# Hydrogen permeation through palladium: from surface control to Sieverts flow

## Problem

A hydrogen purifier is modelled as a flat palladium membrane of thickness $l$ = 25 µm at $T$ = 423.15 K (150 °C). The upstream face sees H₂ (molecular mass $m$ = 2.016 amu) at pressure $p$. The downstream face sees vacuum.

The four parameters below are assumed. All numerical results belong to this model membrane and are not measured properties of palladium.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Probability of dissociative uptake per incident molecule | $s$ | 0.001 |
| Recombination coefficient, counted in molecules | $k_d$ | 4 × 10⁻³⁰ m⁴/s |
| Diffusivity of H atoms | $D$ | 5 × 10⁻¹⁰ m²/s |
| Density of interstitial sites | $N$ | 7 × 10²⁸ m⁻³ |

1. Derive the relation between $p$ and the steady molecular flux $J$.
2. Find the low- and high-pressure laws and the pressure $p^*$ at which they intersect.
3. At $p$ = 1 Pa, find $J$, the concentrations at both faces, and the area that delivers $\dot n$ = 10⁻⁶ mol/s of H₂.
4. Find the local exponents of $J$ in pressure and thickness. Tabulate the flux, and the gain from halving $l$, between 0.001 Pa and 1000 Pa.
5. Find the pressure ranges in which $J$ is at least a fraction $r$ = 0.9 of each limiting law.

## Solution

### Premises and conventions

- Steady, isothermal transport along $x$, from the upstream face $x=0$ to the downstream face $x=l$.
- $C$ counts dissolved H **atoms** per volume, with $C_1=C(0)$ and $C_2=C(l)$. $J$ counts H₂ **molecules** per area and time, so the atomic flux is $2J$.
- The hydrogen forms a dilute single-phase solution, $C\ll N$, without traps. Fick's law holds with constant $D$.
- The two faces are identical. Each takes up $k_a p$ molecules per area and time from the gas at its local pressure, and releases $k_d C^2$ molecules at its local concentration. Both coefficients are independent of $p$ and $C$.
- The upstream gas is ideal and Maxwellian at $T$, with pressure $p$ right up to the face.

Kinetic theory gives the impingement flux $p/\sqrt{2\pi m k_BT}$. A fraction $s$ is taken up, so

$$k_a=\frac{s}{\sqrt{2\pi m k_BT}} .$$

With $\sqrt{2\pi m k_BT}$ = 1.11 × 10⁻²³ kg m/s, this gives $k_a$ = 9.02 × 10¹⁹ m⁻² s⁻¹ Pa⁻¹.

A face in equilibrium with the gas has $k_ap=k_dC^2$, which is Sieverts' law:

$$C_\mathrm{eq}=K_S\sqrt p,\qquad K_S=\sqrt{k_a/k_d}.$$

### 1. Flux relation

In the steady state $D\,C''=0$, so the profile is linear. The same flow passes the upstream face, the bulk and the downstream face:

$$J=k_ap-k_dC_1^2, \tag{1}$$

$$2J=\frac{D\,(C_1-C_2)}{l}, \tag{2}$$

$$J=k_dC_2^2. \tag{3}$$

Work backwards from the vacuum side. Equation (3) gives $C_2=\sqrt{J/k_d}$. Equation (2) then gives

$$C_1=C_2+\frac{2Jl}{D}=C_2\,(1+u),\qquad u\equiv\frac{2l\sqrt{k_dJ}}{D}. \tag{4}$$

The quantity $\sqrt{k_dJ}$ has the unit (m⁴ s⁻¹ · m⁻² s⁻¹)$^{1/2}$ = m/s, as does $D/l$. Hence $u$ is a pure number. It is the concentration drop across the bulk divided by the exit concentration.

By (3) and (4), the flux returning to the upstream gas is $k_dC_1^2=J(1+u)^2$. Insert this in (1):

$$\boxed{\,k_ap=J\left\{1+\left[1+\frac{2l\sqrt{k_dJ}}{D}\right]^2\right\}} \tag{5}$$

The right side rises monotonically from zero without bound as $J$ increases. Each pressure therefore has one positive solution, and $u$ increases with $p$.

### 2. Limits and crossover

**Surface control, $u\ll1$.** The braces in (5) tend to 2:

$$J\to J_\mathrm{surf}=\tfrac12k_ap. \tag{6}$$

Here $C_1\approx C_2$, so the two faces release equal fluxes and half of the uptake goes downstream. Neither $l$ nor $D$ enters.

**Diffusion control, $u\gg1$.** The leading term in the braces is $u^2$, so $k_ap\approx4l^2k_dJ^2/D^2$:

$$J\to J_\mathrm{diff}=\frac{D}{2l}\sqrt{\frac{k_ap}{k_d}}=\frac{DK_S\sqrt p}{2l}. \tag{7}$$

This Sieverts flow is equation (2) with $C_1=C_\mathrm{eq}$ and $C_2=0$.

Setting (6) equal to (7) gives the intersection:

$$p^*=\frac{D^2}{l^2k_ak_d},\qquad J^*=\tfrac12k_ap^*=\frac{D^2}{2l^2k_d}. \tag{8}$$

With $D/l$ = 2.00 × 10⁻⁵ m/s and $k_ak_d$ = 3.61 × 10⁻¹⁰ m² s⁻² Pa⁻¹:

$p^*$ = (2.00 × 10⁻⁵ m/s)² / (3.61 × 10⁻¹⁰ m² s⁻² Pa⁻¹) = **1.11 Pa**,

$J^*$ = 5.00 × 10¹⁹ m⁻² s⁻¹.

In these units (5) becomes a single curve with parameter $u$:

$$\frac{p}{p^*}=\frac{u^2\left[1+(1+u)^2\right]}{4},\qquad \frac{J}{J^*}=\frac{u^2}{2}. \tag{9}$$

Divide $J$ by $J_\mathrm{surf}=J^*p/p^*$ and by $J_\mathrm{diff}=J^*\sqrt{p/p^*}$:

$$\frac{J}{J_\mathrm{surf}}=\frac{2}{1+(1+u)^2},\qquad \frac{J}{J_\mathrm{diff}}=\frac{u}{\sqrt{1+(1+u)^2}}. \tag{10}$$

Both ratios are below 1 for $u>0$, so each limiting law is an upper bound on the flux. At $p=p^*$, equation (9) gives $u$ = 0.923 and $J/J^*$ = 0.426.

The flux follows the surface law at low pressure and bends gradually toward Sieverts flow at high pressure, staying below both lines. The logarithmic plot shows the solution of (5) and the limits (6) and (7) against $p$, for $l$ = 25 µm and $T$ = 423.15 K. The lower of the two limits overestimates $J$ by the largest factor, 2.35, where they cross at $p^*$ = 1.11 Pa.

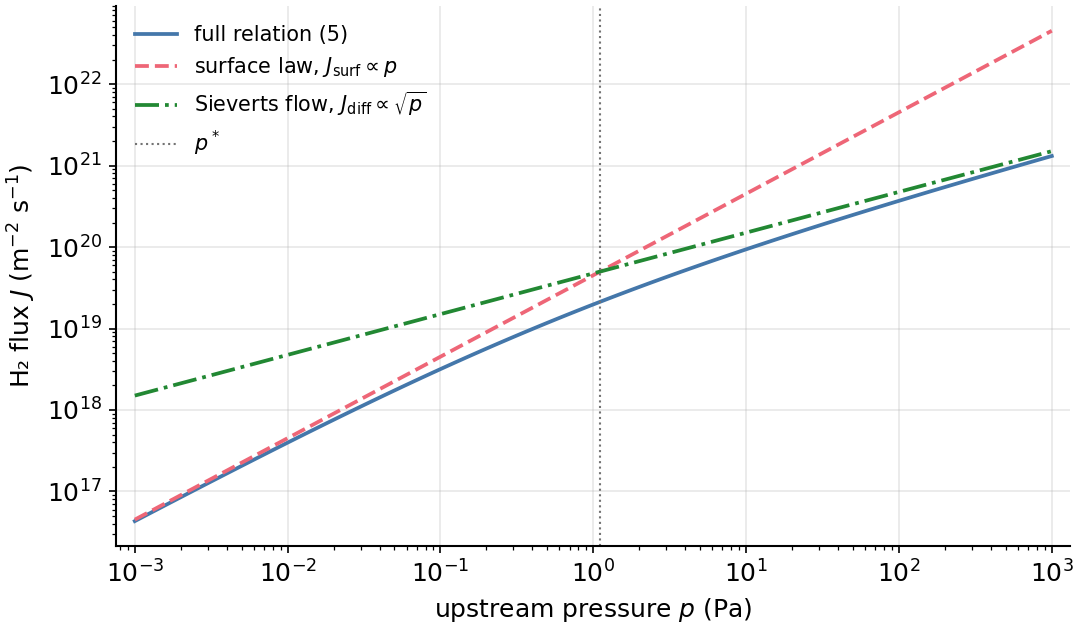

### 3. Operating point

At $p$ = 1 Pa, equation (9) reads $u^4+2u^3+2u^2$ = 3.61. Its positive root is $u$ = 0.889. Then:

- $J=J^*u^2/2$ = **1.97 × 10¹⁹ m⁻² s⁻¹**, or 3.28 × 10⁻⁵ mol m⁻² s⁻¹.
- $C_2=\sqrt{J/k_d}$ = 2.22 × 10²⁴ m⁻³.
- $C_1=(1+u)\,C_2$ = 4.20 × 10²⁴ m⁻³, below $C_\mathrm{eq}$ = 4.75 × 10²⁴ m⁻³.

Check with (1): the uptake $k_ap$ is 9.02 × 10¹⁹ m⁻² s⁻¹ and the upstream release $k_dC_1^2$ is 7.05 × 10¹⁹ m⁻² s⁻¹. Their difference is $J$.

With Avogadro's constant $N_A$, the required area is

$A=\dot n/(J/N_A)$ = (10⁻⁶ mol/s) / (3.28 × 10⁻⁵ mol m⁻² s⁻¹) = **305 cm²**.

Sieverts flow (7) would give $J_\mathrm{diff}$ = 4.75 × 10¹⁹ m⁻² s⁻¹ and an area of 127 cm², too small by a factor of 2.40.

### 4. Pressure and thickness exponents

From (9), $d\ln J/d\ln u=2$ and

$$\frac{d\ln p}{d\ln u}=2+\frac{2u(1+u)}{u^2+2u+2}=\frac{2\,(2u^2+3u+2)}{u^2+2u+2}.$$

Their quotient is the pressure exponent:

$$\nu\equiv\left(\frac{\partial\ln J}{\partial\ln p}\right)_l=\frac{u^2+2u+2}{2u^2+3u+2}. \tag{11}$$

Its derivative, $d\nu/du=-(u^2+4u+2)/(2u^2+3u+2)^2$, is negative. So $\nu$ falls monotonically from 1 at $u=0$ to $1/2$ as $u\to\infty$.

By (8), $J^*\propto l^{-2}$ and $p/p^*\propto l^2$. Since $J/J^*$ depends on $p/p^*$ alone,

$$\left(\frac{\partial\ln J}{\partial\ln l}\right)_p=-2+2\nu. \tag{12}$$

This exponent runs from 0 to $-1$. Halving the thickness therefore multiplies the flux by a factor between 1 and 2. To find the factor, solve (9) again with $p^*$ and $J^*$ both multiplied by 4.

| $p$ (Pa) | $u$ | $J$ (m⁻² s⁻¹) | $J/J_\mathrm{surf}$ | $J/J_\mathrm{diff}$ | $\nu$ | $J(l/2)/J(l)$ |
|---|---|---|---|---|---|---|
| 0.001 | 0.0416 | 4.33 × 10¹⁶ | 0.959 | 0.0288 | 0.980 | 1.02 |
| 0.1 | 0.356 | 3.18 × 10¹⁸ | 0.704 | 0.212 | 0.855 | 1.17 |
| 1 | 0.889 | 1.97 × 10¹⁹ | 0.438 | 0.416 | 0.731 | 1.38 |
| 10 | 1.94 | 9.37 × 10¹⁹ | 0.208 | 0.624 | 0.629 | 1.61 |
| 1000 | 7.24 | 1.31 × 10²¹ | 0.0290 | 0.872 | 0.536 | 1.88 |

Halving $l$ raises the flux by 2.1 % at the lowest pressure and by 88 % at the highest.

### 5. Range of each limiting law

In (10) the first ratio falls with $u$ and the second rises. Each condition therefore fixes one threshold.

**Surface law.** Setting $J/J_\mathrm{surf}=r$ gives $u=\sqrt{2/r-1}-1$ = 0.106. By (9), the condition holds for $p\le$ **0.00686 Pa**.

**Sieverts flow.** Setting $J/J_\mathrm{diff}=r$ gives $(1-r^2)u^2-2r^2u-2r^2=0$, with positive root

$$u=\frac{r\left(r+\sqrt{2-r^2}\right)}{1-r^2}.$$

Here $u$ = 9.43, and the condition holds for $p\ge$ **2710 Pa**.

Between these thresholds lie 5.6 decades of pressure in which neither limiting law meets the criterion. The width follows from the leading corrections. For small $u$, (9) gives $u\approx\sqrt{2p/p^*}$ and the first ratio in (10) is approximately $1-u$. For large $u$, (9) gives $u\approx(4p/p^*)^{1/4}$ and the second ratio is approximately $1-1/u$. Thus

$$\frac{J}{J_\mathrm{surf}}\approx1-\sqrt{\frac{2p}{p^*}}\quad(p\ll p^*),\qquad \frac{J}{J_\mathrm{diff}}\approx1-\left(\frac{p^*}{4p}\right)^{1/4}\quad(p\gg p^*).$$

The quarter power comes from the exit face. To release the flux it must hold $C_2=\sqrt{J/k_d}\propto p^{1/4}$, while $C_1\propto p^{1/2}$. The ratio $C_2/C_1$, which (7) sets to zero, thus decays as $p^{-1/4}$.

**Dilution check.** Equations (1) and (2) with $J>0$ give $C(x)\le C_1<C_\mathrm{eq}$. At the highest pressure used, 2710 Pa, $C_\mathrm{eq}/N$ = 0.0035. The premise $C\ll N$ is met at every pressure evaluated above.